Spin current larger than charge current: a four-block model

In a three-terminal spin-orbit-torque cell, one charge current runs along the whole underside of the magnet and injects spin at every point it passes. The model below cuts that path into four equal blocks and solves each one with two spin nodes.

Geometry and conventions

The channel has the dimensions of a Bi-Sb film 10 nm thick under an element of length L = 40 nm. Magnet and channel have equal width w. All transport parameters are assumed, so the numbers describe the model and not the alloy.

Charge flows along x, the film normal is z, and the injected spins point along ±y. Let I↑ and I↓ be the upward particle flows of the two spins, each multiplied by e > 0. The spin current is I_s = I↑ − I↓, in amperes, and it carries angular momentum at the rate (ħ/2e) I_s. The +y direction is chosen so that the spin Hall ratio θ_SH is positive.

Premises:
• The read terminal is open and the magnet carries none of the channel current, so the same I_c passes through every block.
• The magnetisation is perpendicular to y, and the interface absorbs y-spin without rotating it.
• No spin leaves through the bottom, the sides or the two ends of the row of blocks.

One block

Each block has length t_H, height t_H and width w. Its top face and its charge cross-section both have area w t_H. The spin Hall effect therefore drives a spin current θ_SH I_c from the lower node to the upper node.

Let V₁ and V₂ be the spin accumulations of the lower and upper nodes, in volts. G is the spin conductance between the nodes at fixed charge current, g describes spin relaxation at each node, and G_m describes absorption by the magnet. In the steady state:

lower node: (G + g) V₁ − G V₂ = −θ_SH I_c
upper node: −G V₁ + (G + g + G_m) V₂ = θ_SH I_c

With D = (G + g)(g + G_m) + G g, the solution is

V₁ = −θ_SH I_c (g + G_m)/D
V₂ = θ_SH I_c g/D

The magnet absorbs G_m V₂ = θ_eff I_c from this block, where

θ_eff = θ_SH g G_m/D

Expanding D gives g G_m plus positive terms, so θ_eff < θ_SH.

Four blocks

All blocks carry the same I_c and have the same V₁ and V₂. Neighbouring blocks therefore exchange no net spin, even if a spin conductance joins them. The absorbed currents add:

I_s = 4 θ_eff I_c

The charge current is counted once because the blocks are in series for charge. The spin currents add because the blocks feed the magnet in parallel.

Numbers

Assume θ_SH = 0.8, g/G = 2 and G_m/G = 4. Then θ_eff = 0.320. For a magnet covering n blocks:

n = 1, length 10 nm: I_s/I_c = 0.320
n = 2, length 20 nm: I_s/I_c = 0.640
n = 3, length 30 nm: I_s/I_c = 0.960
n = 4, length 40 nm: I_s/I_c = 1.28

The ratio passes 1 between the third and fourth blocks. For a chosen I_c = 2 × 10⁻⁵ A, the full element absorbs I_s = 2.56 × 10⁻⁵ A, which is a torque of 8.43 × 10⁻²¹ N m. Each electron travelling along the channel accounts for 0.640 ħ of absorbed angular momentum, more than its own spin of ħ/2.

Comparison with the general statement

For a uniform charge density J_c, the channel current is I_c = J_c w t_H. If θ_eff is the absorbed spin current density divided by J_c, integration over the magnet's area w L gives

I_s = θ_eff J_c w L = θ_eff (L/t_H) I_c

Here L/t_H = 4, which reproduces the block result exactly. The condition for I_s > I_c is θ_eff > t_H/L, or L > 31.2 nm with the assumed parameters.

Where the angular momentum comes from

No net charge enters the magnet: I↑ + I↓ = 0 at the top face. Adding the two node equations gives

G_m V₂ = −g (V₁ + V₂)

The spin delivered to the magnet is balanced by opposite spin lost to relaxation in the channel. If g → 0, then θ_eff → 0. Charge conservation sets no upper limit of I_c on I_s.

Thinning the channel

θ_eff itself depends on t_H. Keep L, w, θ_SH, the bulk conductivity, the relaxation rate per volume and the interface conductance per area fixed. For blocks of side t_H, G is then constant, g ∝ t_H² and G_m ∝ t_H. Halving the thickness doubles L/t_H but changes I_s/I_c from 1.28 to 1.51, because θ_eff falls to 0.188. As t_H → 0, θ_eff ∝ t_H² and the gain vanishes in proportion to t_H. The factor L/t_H gives the gain once θ_eff is known for the thickness in question.

Thinning the channel changes both factors of the gain θ_eff L/t_H, which is plotted against t_H for L = 40 nm and θ_SH = 0.8, with g/G and G_m/G scaled from their values 2 and 4 at t_H = 10 nm. The gain peaks near t_H = 5.7 nm and falls on either side. Holding θ_eff at its 10 nm value instead makes the gain rise without limit as the channel is thinned.

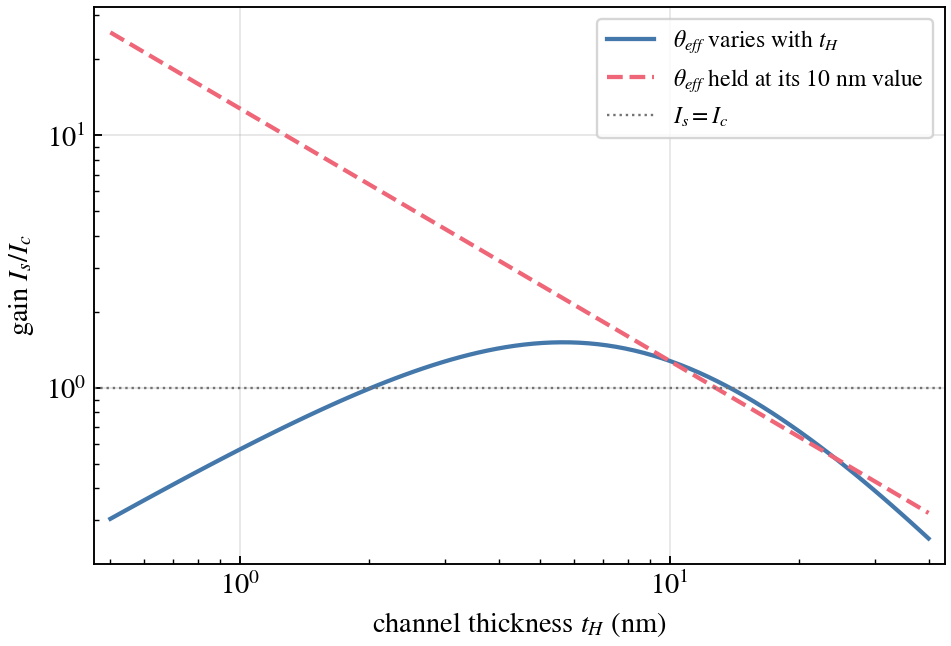

